# Four-cell quadrature overlay measurement with offset rejection

## Statement

An overlay target consists of four cells, each holding two stacked gratings of pitch $P$. In cell $j=0,1,2,3$ the upper grating is displaced from the lower one by $s_j=\mathrm{OV}+jP/4$. Here $\mathrm{OV}$ is the unknown overlay, and $jP/4$ is a designed bias counted positive in the same direction. A displacement $s$ and the overlay are expressed as the phases

$$\psi=\frac{2\pi s}{P},\qquad \theta=\frac{2\pi\,\mathrm{OV}}{P}.$$

Each cell returns one real signal $A_j$. There are three premises.

1. The four cells share one overlay and one response function, and the readings are free of noise: $A_j=A(\theta+j\pi/2)$.
2. The response has an absolutely convergent Fourier series, whose constant term $C$ is the common offset:
$$A(\psi)=C+\sum_{h=1}^{\infty}\left(K_h\sin h\psi+L_h\cos h\psi\right).\tag{1}$$
3. The fundamental has a positive coefficient, $K_1>0$, and $L_h=0$ for every odd $h$.

The four-cell estimate is

$$\mathrm{OV}_{\rm est}=\frac{P}{2\pi}\,\theta_{\rm est},\qquad \theta_{\rm est}=\operatorname{atan2}(A_0-A_2,\;A_1-A_3),\tag{2}$$

where $\operatorname{atan2}(Y,X)$ is the argument of $X+iY$ in $(-\pi,\pi]$. The response has period $P$, so overlays are counted modulo $P$. The error $\varepsilon=\mathrm{OV}_{\rm est}-\mathrm{OV}$ is taken in $(-P/2,P/2]$.

**Rejection.** The estimate is independent of the offset $C$ and of all even harmonics, whatever their size. If the fundamental is the sole odd harmonic, then $\varepsilon=0$.

**Third harmonic.** Let the odd harmonics be $K_1$ and $K_3$, with $r=K_3/K_1$ and $|r|<1$. Then

$$\varepsilon=\frac{P}{2\pi}\arctan\frac{r\sin4\theta}{1-r\cos4\theta}.\tag{3}$$

To first order in $r$ this is

$$\varepsilon^{(1)}=\frac{P}{2\pi}\,\frac{K_3}{K_1}\,\sin\frac{8\pi\,\mathrm{OV}}{P}.\tag{4}$$

The largest error over all overlays, and a bound on the remainder of the first-order form, are

$$\varepsilon_{\max}=\frac{P}{2\pi}\arcsin|r|,\qquad \left|\varepsilon-\varepsilon^{(1)}\right|\le B=\frac{P}{2\pi}\,\frac{r^2}{2(1-|r|)}.\tag{5}$$

**Gain and uniqueness.** Under the same conditions the slope of the estimate at zero overlay is

$$G=\left.\frac{d\,\mathrm{OV}_{\rm est}}{d\,\mathrm{OV}}\right|_{\mathrm{OV}=0}=\frac{1+3r}{1-r}.\tag{6}$$

For $|r|<1/3$ each estimate belongs to one overlay modulo $P$. For $1/3<|r|<1$ there are different overlays with the same estimate.

## Proof

### The harmonics that survive

The two differences in (2) are the real and imaginary parts of one complex number,

$$Z=(A_1-A_3)+i(A_0-A_2)=\sum_{j=0}^{3}i^{\,1-j}A_j,$$

and $\theta_{\rm est}=\arg Z$. Write (1) as $A(\psi)=\sum_h c_he^{ih\psi}$, summed over all integers, with $c_0=C$ and $c_{\pm h}=(L_h\mp iK_h)/2$ for $h>0$. A bias of a quarter pitch multiplies the term of index $h$ by $i^h$. Therefore

$$Z=i\sum_h c_he^{ih\theta}\sum_{j=0}^{3}i^{\,(h-1)j}.$$

The inner sum is a geometric series. It equals 4 when $h-1$ is a multiple of 4 and vanishes otherwise. The surviving indices are $h=1,5,9,\dots$ and $h=-3,-7,\dots$, so that

$$\frac Z2=(K_1+iL_1)e^{i\theta}-(K_3-iL_3)e^{-3i\theta}+(K_5+iL_5)e^{5i\theta}-(K_7-iL_7)e^{-7i\theta}+\dots\tag{7}$$

Neither $C$ nor any even harmonic appears in (7). If the fundamental is the sole odd harmonic, premise 3 gives $Z=2K_1e^{i\theta}$, whose argument is $\theta$. This proves the rejection statement.

Equation (7) also shows what premise 3 is needed for. A fundamental with arbitrary $K_1$ and $L_1$, not both zero, shifts the estimate by the constant $(P/2\pi)\operatorname{atan2}(L_1,K_1)$. In particular, $L_1=0$ with $K_1<0$ shifts it by half a pitch.

### The error from the remaining odd harmonics

Under premise 3, equation (7) factors as $Z=2K_1e^{i\theta}(1+w)$, with

$$w=\frac1{K_1}\sum_{l=1}^{\infty}\left(K_{4l+1}e^{4il\theta}-K_{4l-1}e^{-4il\theta}\right).$$

The phase error is $\delta=2\pi\varepsilon/P=\arg(1+w)$. Let $\rho=(|K_3|+|K_5|+\dots)/K_1$, and suppose $\rho<1$. Then $|w|\le\rho$, the series of the logarithm converges, and $\delta=\operatorname{Im}\ln(1+w)$. Its first term, $\operatorname{Im}w$, is

$$\delta^{(1)}=\sum_{l=1}^{\infty}\frac{K_{4l-1}+K_{4l+1}}{K_1}\,\sin4l\theta.\tag{8}$$

The remaining terms obey

$$\left|\delta-\delta^{(1)}\right|\le\sum_{k=2}^{\infty}\frac{\rho^k}{k}\le\frac{\rho^2}{2(1-\rho)}.\tag{9}$$

According to (8), a fifth harmonic produces the same first-order dependence on overlay as a third. When both are present, $K_3+K_5$ takes the place of $K_3$ in (4).

Now let $K_1$ and $K_3$ be the odd harmonics. Then $w=-re^{-4i\theta}$ and $\rho=|r|$. The number $1+w$ has the positive real part $1-r\cos4\theta$ and the imaginary part $r\sin4\theta$, which gives (3). The logarithmic series becomes

$$\delta=r\sin4\theta+\frac{r^2}{2}\sin8\theta+\frac{r^3}{3}\sin12\theta+\dots\tag{10}$$

Its first term is (4), because $4\theta=8\pi\,\mathrm{OV}/P$, and (9) gives the bound $B$ in (5). The error is odd in the overlay, has period $P/4$, and vanishes at every multiple of $P/8$.

### Largest error, gain and uniqueness

Differentiating (3) gives

$$\frac{d\delta}{d\theta}=\frac{4r(\cos4\theta-r)}{1-2r\cos4\theta+r^2}.$$

For $r\ne0$ the extrema lie at $\cos4\theta=r$. There $|\tan\delta|=|r|/\sqrt{1-r^2}$, so $|\delta|=\arcsin|r|$, which completes (5). The slope of the estimate is one plus this derivative:

$$\frac{d\theta_{\rm est}}{d\theta}=\frac{1+2r\cos4\theta-3r^2}{1-2r\cos4\theta+r^2}.\tag{11}$$

At $\theta=0$ the numerator is $(1+3r)(1-r)$ and the denominator is $(1-r)^2$, which gives (6).

The denominator of (11) is positive for $|r|<1$. The numerator ranges from $(1-3|r|)(1+|r|)$ to $(1+3|r|)(1-|r|)$. For $|r|<1/3$ the slope is therefore positive everywhere. Since $\theta+\delta$ advances by $2\pi$ when $\theta$ does, the map from overlay to estimate is one-to-one modulo $P$. For $1/3<|r|<1$ the slope takes both signs, and the map folds back on itself.

## A four-path model of two metal gratings

### Premises of the model

Two gratings of opaque metal lines are separated by a transparent spacer of thickness $d$ and refractive index $n$. Each grating is treated as a thin mask, with amplitude transmission 0 on the metal and 1 in the slits. The slits are assumed to occupy $1/3$ of the pitch. The lower slits are centred on $x=0$ and the upper slits on $x=s$.

A scalar plane wave of unit amplitude, vacuum wavelength $\lambda$ and time dependence $e^{-i\omega t}$ falls normally on the upper grating. It crosses the stack once, without reflections. Diffraction order $m$ varies across the grating as $e^{2\pi imx/P}$. The model keeps the orders that propagate in the spacer and drops the evanescent ones. The pitch satisfies

$$\frac{2\lambda}{n}<P<\frac{3\lambda}{n},\qquad \lambda<P,$$

so the spacer carries the five orders $m=-2,\dots,2$, and the first orders can leave the stack into air. With $E_{+1}$ and $E_{-1}$ their amplitudes behind the lower grating, the signal of a cell is defined as

$$A=C+|E_{-1}|^2-|E_{+1}|^2.$$

The constant $C$ represents a difference between the backgrounds of the two detection channels.

### The paths

A mask centred on the origin has the Fourier coefficients

$$t_m=\frac1P\int_{-P/6}^{P/6}e^{-2\pi imx/P}\,dx,$$

which are real and even in $m$. With the abbreviation $u=\sqrt3/(2\pi)$ they are

$$t_0=\frac13,\qquad t_{\pm1}=u,\qquad t_{\pm2}=\frac u2,\qquad t_{\pm3}=0.$$

Displacing the upper mask multiplies its order $m$ by $e^{-im\psi}$. In the spacer that order gains the phase

$$\varphi_m=\kappa_md,\qquad \kappa_m=2\pi\sqrt{\frac{n^2}{\lambda^2}-\frac{m^2}{P^2}}.$$

The lower mask then transfers it into the outgoing order $+1$ with the coefficient $t_{1-m}$. Each $m$ is thus one path of real weight $p_m=t_mt_{1-m}$, and

$$E_{+1}(\psi)=\sum_m p_m\,e^{i\varphi_m}e^{-im\psi},\qquad E_{-1}(\psi)=E_{+1}(-\psi).\tag{12}$$

The second relation follows on replacing $m$ by $-m$ in the sum for order $-1$, since $t_m$ and $\varphi_m$ are even in $m$.

The path $m=-2$ has zero weight because $t_3=0$. Four paths remain, with

$$p_0=p_1=\frac u3,\qquad p_{-1}=p_2=\frac{u^2}{2}.$$

In the intensity, harmonic $h$ comes from pairs of paths whose orders differ by $h$. A spacer that carries the three orders $0,\pm1$ can give no harmonic above the second. The four paths $m=-1,0,1,2$ form the shortest run of consecutive orders that can give a third.

### The response in closed form

Define the phase lags $\alpha=\varphi_0-\varphi_1$ and $\gamma=\varphi_1-\varphi_2$. Apart from the common factor $e^{i\varphi_0}$, equation (12) reads

$$E_{+1}=\frac u3\left[1+e^{-i(\alpha+\psi)}\right]+\frac{u^2}{2}\left[e^{-i(\alpha-\psi)}+e^{-i(\alpha+\gamma+2\psi)}\right].\tag{13}$$

The terms $p_m^2$ are the same in both intensities and cancel in the signal. A pair $m<m'$ with $h=m'-m$ contributes $2p_mp_{m'}\cos(\varphi_m-\varphi_{m'}\pm h\psi)$ to $|E_{\pm1}|^2$. Its contribution to $A$ is therefore

$$4p_mp_{m'}\sin(\varphi_m-\varphi_{m'})\,\sin h\psi.$$

Four paths make six pairs:

| Pair $(m,m')$ | Harmonic $h$ | Coefficient of $\sin h\psi$ |
|---|---|---|
| $(0,1)$ | 1 | $\tfrac49u^2\sin\alpha$ |
| $(-1,0)$ | 1 | $-\tfrac23u^3\sin\alpha$ |
| $(1,2)$ | 1 | $\tfrac23u^3\sin\gamma$ |
| $(0,2)$ | 2 | $\tfrac23u^3\sin(\alpha+\gamma)$ |
| $(-1,1)$ | 2 | $0$ |
| $(-1,2)$ | 3 | $u^4\sin\gamma$ |

Their sum is a response that ends at the third harmonic,

$$A(\psi)=C+K_1\sin\psi+K_2\sin2\psi+K_3\sin3\psi,\tag{14}$$

with

$$K_1=\frac{2u^2}{9}\left[(2-3u)\sin\alpha+3u\sin\gamma\right],\qquad K_2=\frac{2u^3}{3}\sin(\alpha+\gamma),\qquad K_3=u^4\sin\gamma.\tag{15}$$

There are no cosine terms, so premise 3 holds whenever the bracket in $K_1$ is positive. The harmonic ratio is

$$r=\frac{9u^2\sin\gamma}{2\left[(2-3u)\sin\alpha+3u\sin\gamma\right]}.\tag{16}$$

Both phase lags are proportional to $d$, so the spacer thickness sets the size and the sign of $r$.

### The four readings

Evaluating (14) at $\psi=\theta+j\pi/2$ gives

$$\begin{aligned}
A_0&=C+K_1\sin\theta+K_2\sin2\theta+K_3\sin3\theta,\\
A_1&=C+K_1\cos\theta-K_2\sin2\theta-K_3\cos3\theta,\\
A_2&=C-K_1\sin\theta+K_2\sin2\theta-K_3\sin3\theta,\\
A_3&=C-K_1\cos\theta-K_2\sin2\theta+K_3\cos3\theta.
\end{aligned}\tag{17}$$

Cells half a pitch apart carry the same offset and the same second harmonic, and subtraction removes both:

$$A_0-A_2=2K_1(\sin\theta+r\sin3\theta),\qquad A_1-A_3=2K_1(\cos\theta-r\cos3\theta).$$

Hence $Z=2K_1(e^{i\theta}-re^{-3i\theta})$. This is the general series (7), ending after its second term. For $K_1>0$ and $|r|<1$ the model therefore obeys (3) with no remainder.

The triple-angle formulas turn the ratio of the two differences into a rational function of $T=\tan\theta$:

$$\tan\theta_{\rm est}=T\,\frac{G+T^2}{1+GT^2}.\tag{18}$$

If $r$ is known, the overlay follows from the cubic equation

$$T^3-G\,T^2\tan\theta_{\rm est}+G\,T-\tan\theta_{\rm est}=0.\tag{19}$$

For $|r|<1/3$ the map is one-to-one and leaves multiples of $\pi/4$ fixed. The cubic then has one real root, and $\theta$ lies in the same quadrant as $\theta_{\rm est}$.

The four readings do not supply $r$ when the coefficients are treated as free unknowns. At a fixed trial phase $\theta$, equations (17) are linear in $C,K_1,K_2,K_3$, with a determinant of magnitude $8|\sin2\theta\sin4\theta|$. Every trial overlay that is not a multiple of $P/8$ can therefore reproduce the same four readings. The correction (19) needs a value of $r$ from separate information, such as (16).

## Numbers and comparison with the general statement

### One target

The assumed parameters are a pitch of 800 nm, a wavelength of 500 nm, a spacer index of 1.5, a spacer thickness of 300 nm and an offset of 0.01. Signals are in units of the incident intensity. All the results below belong to this model.

The phase lags are $\alpha$ = 0.514 rad and $\gamma$ = 2.01 rad. Equation (15) gives $K_1$ = 0.02235, $K_2$ = 0.00803 and $K_3$ = 0.00521, so that $r$ = 0.2333. For a true overlay of 20 nm, the fields (12) and (13) give these readings:

| Cell | Bias | Signal $A_j$ |
|---|---|---|
| 0 | $0$ | 0.01835 |
| 1 | $P/4$ | 0.02495 |
| 2 | $P/2$ | 0.00662 |
| 3 | $3P/4$ | -0.00991 |

The differences are $A_0-A_2$ = 0.01173 and $A_1-A_3$ = 0.03487. Equation (2) returns 41.32 nm, an error of 21.32 nm. The closed form (3) gives 21.32 nm, and the first-order form (4) gives 17.46 nm. Since $r<1/3$, the cubic (19) has one real root. It is $T$ = 0.1584, which restores the overlay of 20.00 nm.

### Dependence on overlay

In the next table the estimate and its error are computed from the fields of the same stack. The last two columns come from the general formulas, with $r$ from (16). All entries are in nm.

| Overlay | Estimate from the fields | Error from the fields | Closed form (3) | First order (4) |
|---|---|---|---|---|
| 5 | 11.03 | 6.03 | 6.03 | 4.65 |
| 20 | 41.32 | 21.32 | 21.32 | 17.46 |
| 50 | 79.18 | 29.18 | 29.18 | 29.70 |
| 80 | 94.62 | 14.62 | 14.62 | 17.46 |
| 330 | 309.06 | -20.94 | -20.94 | -24.03 |

The errors from the fields agree with (3) in every row. The first-order values differ from them by less than the bound $B$ = 4.52 nm.

The largest error is 29.98 nm. It is first reached at the overlay $(P/8\pi)\arccos r$ = 42.5 nm, whereas (4) puts a peak of 29.70 nm at $P/16$ = 50.0 nm. The two peak heights differ at third order in $r$, because $\arcsin r=r+r^3/6+\dots$. The gains differ already at second order: (6) gives $G$ = 2.22, while (4) gives $1+4r$ = 1.93. Near zero overlay this target reads more than twice the true value.

### Dependence on the spacer

Two further assumed thicknesses, 450 nm and 600 nm, are compared with the first, the other parameters being unchanged. In all three cases $K_1>0$ and $|r|<1$.

| $d$ (nm) | $K_1$ | $K_2$ | $r$ | $G$ | Peak of (4) (nm) | $\varepsilon_{\max}$ (nm) |
|---|---|---|---|---|---|---|
| 300 | 0.02235 | 0.00803 | 0.2333 | 2.217 | 29.70 | 29.98 |
| 450 | 0.01547 | -0.00847 | 0.0445 | 1.186 | 5.66 | 5.66 |
| 600 | 0.00613 | -0.01314 | -0.7305 | -0.689 | 93.01 | 104.28 |

At 450 nm the third harmonic is less than a twentieth of the fundamental. By (5), the first-order formula then gives the error to within 0.13 nm at every overlay.

At 600 nm the ratio lies below $-1/3$ and the gain is negative. A true overlay of 5 nm is read as -3.44 nm, with the wrong sign. Equation (18) vanishes at $T=0$ and at $T^2=-G$. The overlays 0 and ±88.2 nm consequently all give an estimate of zero, which is the folding predicted by (11).

Between these two thicknesses the third harmonic passes through zero. By (15) this happens at $\gamma=\pi$, that is, at

$$d_*=\frac{\pi}{\kappa_1-\kappa_2},$$

or 467.8 nm. There $K_1$ = 0.01424 is positive, and the second harmonic has the relative size $K_2/K_1=-3u/(2-3u)$ = −0.705. With this second harmonic and the offset both present, the fields for a true overlay of 20 nm give the estimate 20.00 nm. The error at $d_*$ is zero for every overlay, since $Z=2K_1e^{i\theta}$.

The plot below shows the estimate $\mathrm{OV}+\varepsilon$ from (3) against the true overlay for the three tabulated thicknesses and for $d_*$, with $P$ = 800 nm, $\lambda$ = 500 nm and $n$ = 1.5. All curves meet the error-free diagonal of $d_*$ at multiples of $P/8$; the one for 450 nm stays close to it throughout, and the one for 300 nm departs by up to 29.98 nm but still rises everywhere. At 600 nm, where $r<-1/3$, the curve passes through the origin with a negative slope and folds back, so that up to three overlays share one estimate.

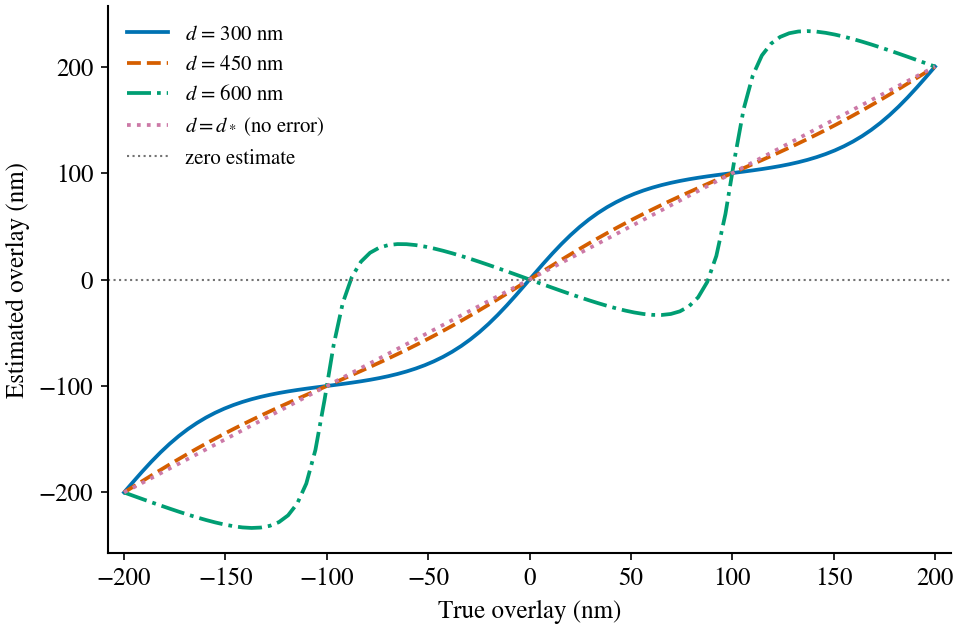

